# Moderate second hopping moves the peak, not the bandwidth

For one tight-binding band on a square lattice, $E=-2t(\cos k_x+\cos k_y)-4t_2\cos k_x\cos k_y$, with nearest hopping $t=1.93$ eV. How much does the second hopping $t_2$ matter?

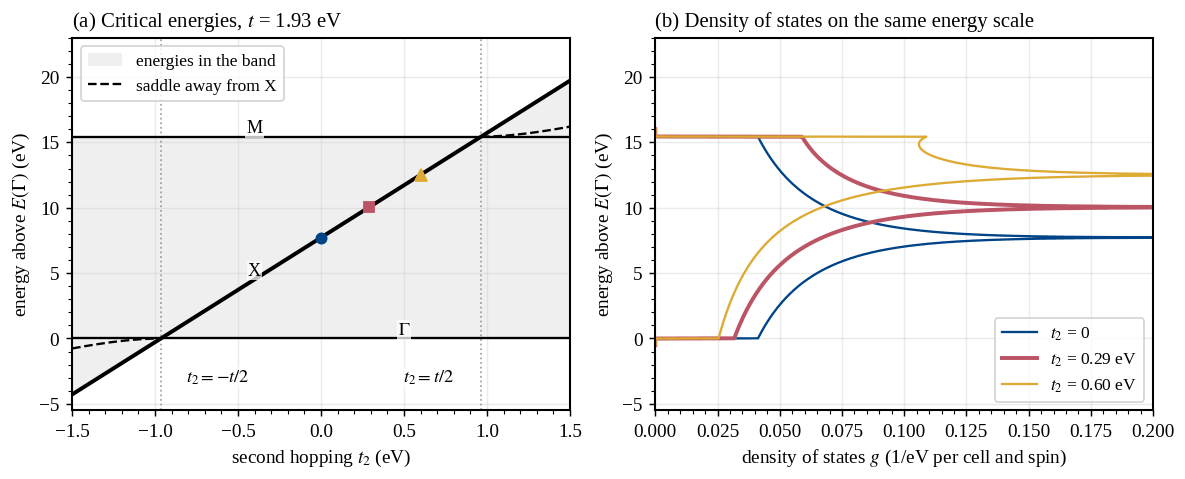

## What is drawn

Left: energies above $\Gamma$ against $t_2$. Γ and M are horizontal lines, at zero and about 15.4 eV. X is a thick rising line that meets them at the dotted verticals, $t_2=\mp t/2$. Grey shading marks the band; dashed saddle branches start at the two crossings.

Right: density of states, plotted sideways. Blue, thick red and yellow curves ($t_2$ = 0, 0.29, 0.60 eV) share both edges. Each has one spike, level with its marker on the X line and cut off by the frame. Blue is symmetric about its spike; yellow is strongly lopsided.

## What it means

Between the verticals, the width doesn't change at all. From blue to yellow the spike climbs about 4.8 eV relative to Γ, eight times the change in $t_2$.

The edge steps scale as $1/(t+2t_2)$ at Γ and $1/(t-2t_2)$ at M. For yellow, their ratio is $3.13/0.73\approx4.3$; the red curve's two steps show how much of this imbalance is already present at half that hopping.

Beyond $t/2$, X becomes the band top and the width grows too.

Time and hardware: a run of the calculation behind this needed 0.09 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
